Lifetime, diffusivity and length of a floating region from the spectrum of its continuity matrix

Problem

An isolated GaAs mesa is modelled as a uniform one-dimensional region 0 ≤ x ≤ L without electric field. The excess minority-carrier density n obeys

∂n/∂t = D ∂²n/∂x² − n/τ + G,

with constant diffusivity D > 0, constant lifetime τ > 0 and a generation rate G independent of n. Both ends are insulated: carriers neither cross them nor recombine on them, so ∂n/∂x = 0 there.

The region is divided into N ≥ 2 cells of width h = L/N, with one unknown at the centre of each. With two-point differences for the fluxes, the vector of cell densities obeys dn/dt = −An + G, and the steady state solves An = G. The eigenvalues of A in ascending order are λ₀, λ₁, …, λ_max. Norms are Euclidean, and κ = ‖A‖ ‖A⁻¹‖ is the condition number.

The following results of a calculation with h = 5 nm are made for the exercise, so the parameters inferred from them belong to the model.

Smallest eigenvalue: λ₀ = 1.00 ns⁻¹
Second eigenvalue: λ₁ = 2.97 ns⁻¹
Condition number: κ = 3.20 × 10⁶

A second region with the same D, τ and h, but with N′ = 4 cells, gives κ′ = 2.73 × 10⁶. Each of the four values has an independent relative standard uncertainty u = 1 %, rounding included. The width h has no uncertainty.

(a) Find the spectrum and the condition number of A, and their behaviour on fine meshes and without recombination.
(b) Infer τ, D and L from λ₀, λ₁ and κ.
(c) Propagate the uncertainties to first order.
(d) Test the result against κ′.
(e) Find a relative residual that guarantees a relative error of at most 0.1 % in the steady state, and predict κ when h is halved.

Solution

(a) Spectrum and conditioning

Number the cells j = 0, …, N − 1. The flux from cell j to cell j + 1 is −D(nⱼ₊₁ − nⱼ)/h. The carrier balance of a cell then gives

(An)ⱼ = (D/h²)(2nⱼ − nⱼ₋₁ − nⱼ₊₁) + nⱼ/τ.   (1)

Zero flux through the ends is imposed by setting n₋₁ = n₀ and n_N = n_(N−1). The matrix A is real and symmetric.

Try nⱼ = cos[q(j + 1/2)]. The left end condition holds because the cosine is even. The right one holds for q = kπ/N with integer k, because cos(kπ + q/2) = cos(kπ − q/2). Since nⱼ₋₁ + nⱼ₊₁ = 2nⱼ cos q, equation (1) yields

λₖ = 1/τ + (4D/h²) sin²(kθ),   θ = π/(2N),   k = 0, …, N − 1.   (2)

These N values increase strictly with k, so they form the whole spectrum. The mode k = 0 is uniform and carries no flux. Hence

λ₀ = 1/τ

for every N, h and D. For a symmetric positive definite matrix κ = λ_max/λ₀. With sin[(N − 1)θ] = cos θ,

κ = 1 + S cos²θ,   S = 4Dτ/h².   (3)

The difference between 1 + S and κ is S sin²θ, and sin θ ≤ θ gives

0 < (1 + S − κ)/(1 + S) < (π/2N)².   (4)

On fine meshes, N ≫ 1, the condition number therefore approaches 1 + 4Dτ/h² in relative terms, and this value is independent of the length of the region.

Summing (1) over the cells cancels all fluxes, so in the steady state the mean density equals τ times the mean generation rate. Recombination is what fixes the uniform part of the solution. As τ → ∞, λ₀ tends to zero and κ diverges. At 1/τ = 0 the matrix is singular, with the uniform vector spanning its null space. Because A is symmetric, An = G is then solvable if and only if the Gⱼ sum to zero, and any constant may be added to a solution.

(b) Inversion

Equation (3) contains D and τ through their product alone, so condition numbers cannot separate them. The eigenvalue λ₀ supplies the time scale. Define r = λ₁/λ₀. Equations (2) and (3) give

r − 1 = S sin²θ,   κ − 1 = S cos²θ.

Their sum and their quotient are

S = κ + r − 2,   tan²θ = (r − 1)/(κ − 1).   (5)

For 1 < r ≤ κ there is one solution with 0 < θ ≤ π/4. Treating N as a continuous parameter, we obtain

τ = 1/λ₀,   D = h²λ₀S/4,   L = πh/(2θ).   (6)

The diffusion length is ℓ = √(Dτ) = (h/2)√S.

The data give r = 2.97, S = 3.20 × 10⁶ and θ = 7.85 × 10⁻⁴. Then

τ = 1 ns,
D = 200 cm²/s,
L = 10.0 μm,
ℓ = 4.47 μm.

The relative difference in (4) is 6.2 × 10⁻⁷ for this mesa.

(c) Propagation of errors

Let ε₀, ε₁ and ε_κ be the relative errors of λ₀, λ₁ and κ. To first order δr/r = ε₁ − ε₀, and (5) gives

δS/S = [κε_κ + r(ε₁ − ε₀)]/S.

Logarithmic differentiation of (6), with S − r = κ − 2, gives

δτ/τ = −ε₀,
δD/D = ε₀ + δS/S = [(κ − 2)ε₀ + rε₁ + κε_κ]/S,
δℓ/ℓ = δS/(2S).   (7)

For the length use δL/L = −δθ/θ and δ(ln tan θ) = 2δθ/sin 2θ. By (5), ln tan θ = [ln(r − 1) − ln(κ − 1)]/2. With g = sin 2θ/(2θ),

δL/L = (g/2)[r(ε₀ − ε₁)/(r − 1) + κε_κ/(κ − 1)].   (8)

Independent errors add in quadrature, so the relative standard uncertainties are

u_τ = u = 1.0 %,
u_D = (u/S)√[(κ − 2)² + r² + κ²] = 1.4 %,
u_ℓ = (u/(2S))√(κ² + 2r²) = 0.50 %,
u_L = (gu/2)√[2r²/(r − 1)² + κ²/(κ − 1)²] = 1.2 %.

The inferred parameters are thus

τ = (1.000 ± 0.010) ns,
D = (200.0 ± 2.8) cm²/s,
ℓ = (4.472 ± 0.022) μm,
L = (10.01 ± 0.12) μm.

The cell count is N = 2002 ± 24, so the data do not single out one integer.

The errors of τ and D share ε₀. By (7) their correlation coefficient is

ρ = −(κ − 2)/√[(κ − 2)² + r² + κ²] = −0.707.

In the product Dτ the two contributions of ε₀ cancel except for the term −rε₀/S, whose coefficient has magnitude 9.3 × 10⁻⁷. The product Dτ has the relative standard uncertainty 2u_ℓ = 1.0 %, and the square root halves this for ℓ.

The length depends on the gap between the two lowest eigenvalues. The factor that amplifies their errors in (8) satisfies

r/(r − 1) = 1 + 1/(S sin²θ) ≥ 1 + (L/(πℓ))²,

because sin θ ≤ θ and Sθ² = (πℓ/L)². It is 1.51 here and grows at least quadratically with L/ℓ. For a mesa three times as long, with the same D, τ, h and u, it would be 5.57, and u_L would rise to 4.0 %.

(d) Test on the second region

The value of S is the same in both regions, so (3) predicts

κ′ = 1 + S cos²(π/(2N′)) = 2.73 × 10⁶.

The prediction has the standard uncertainty 2u_ℓS cos²(π/(2N′)), and the given value has uκ′. They are independent and combine in quadrature to 3.9 × 10⁴. The given value 2.73 × 10⁶ agrees with the prediction within this uncertainty.

The fine-mesh value 1 + S = 3.20 × 10⁶ has the standard uncertainty 2u_ℓS. It exceeds the given κ′ by 11 combined standard uncertainties. The data therefore resolve the factor cos²θ in the short region.

The condition number κ from (3) is plotted against the cell count N, treated as continuous, at fixed S = 3.20 × 10⁶, together with the lower bound that follows from (4) and the fine-mesh value 1 + S. The mesa, with N ≈ 2002, lies on the plateau, where κ fixes S but hardly depends on the length. The second region, with N′ = 4 cells, lies on the rising part of the curve and so tests the dependence on N.

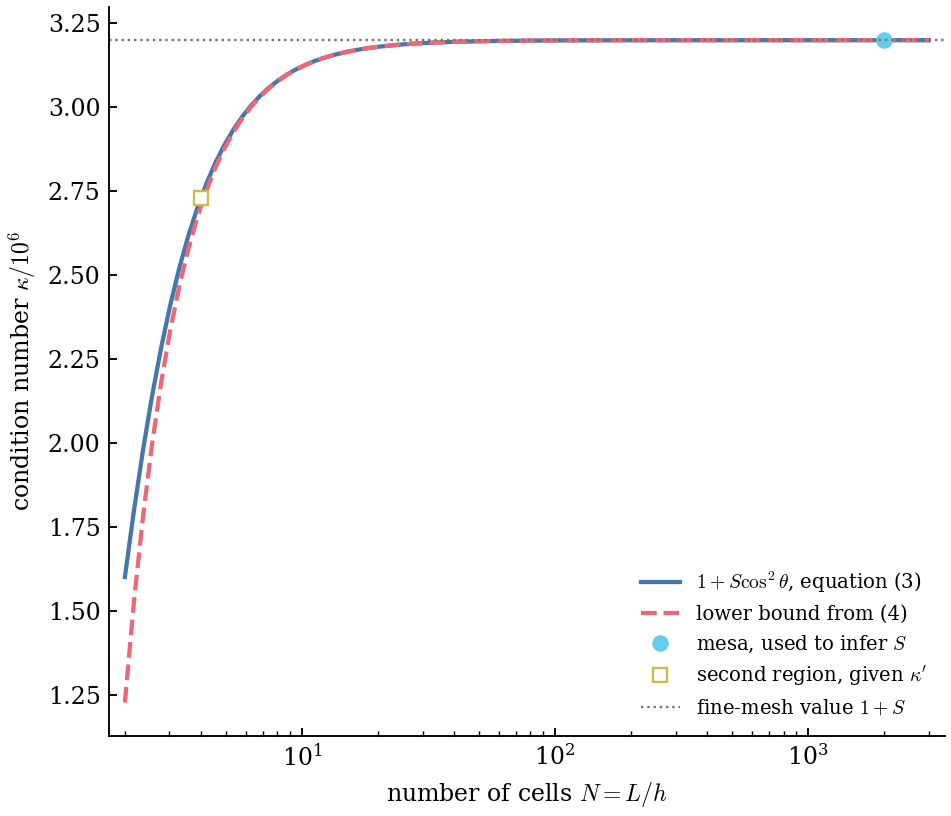

(e) Consequences for the linear solver

Let an approximate steady state n + δn leave the residual δG = A(n + δn) − G, with G ≠ 0. Then δn = A⁻¹δG, so ‖δn‖ ≤ τ‖δG‖. Also ‖G‖ ≤ λ_max‖n‖. Together these give

‖δn‖/‖n‖ ≤ κ ‖δG‖/‖G‖,

with equality when δG is uniform and G is proportional to the highest mode. For the given κ, a relative residual of at most 3.1 × 10⁻¹⁰ guarantees the required relative error of 0.1 %.

Halving h at fixed L multiplies S by 4 and halves θ. The smallest eigenvalue remains 1/τ, while the condition number becomes 1 + 4S cos²(θ/2) = 1.28 × 10⁷. The residual that guarantees the same error falls by a factor of about four, to 7.8 × 10⁻¹¹.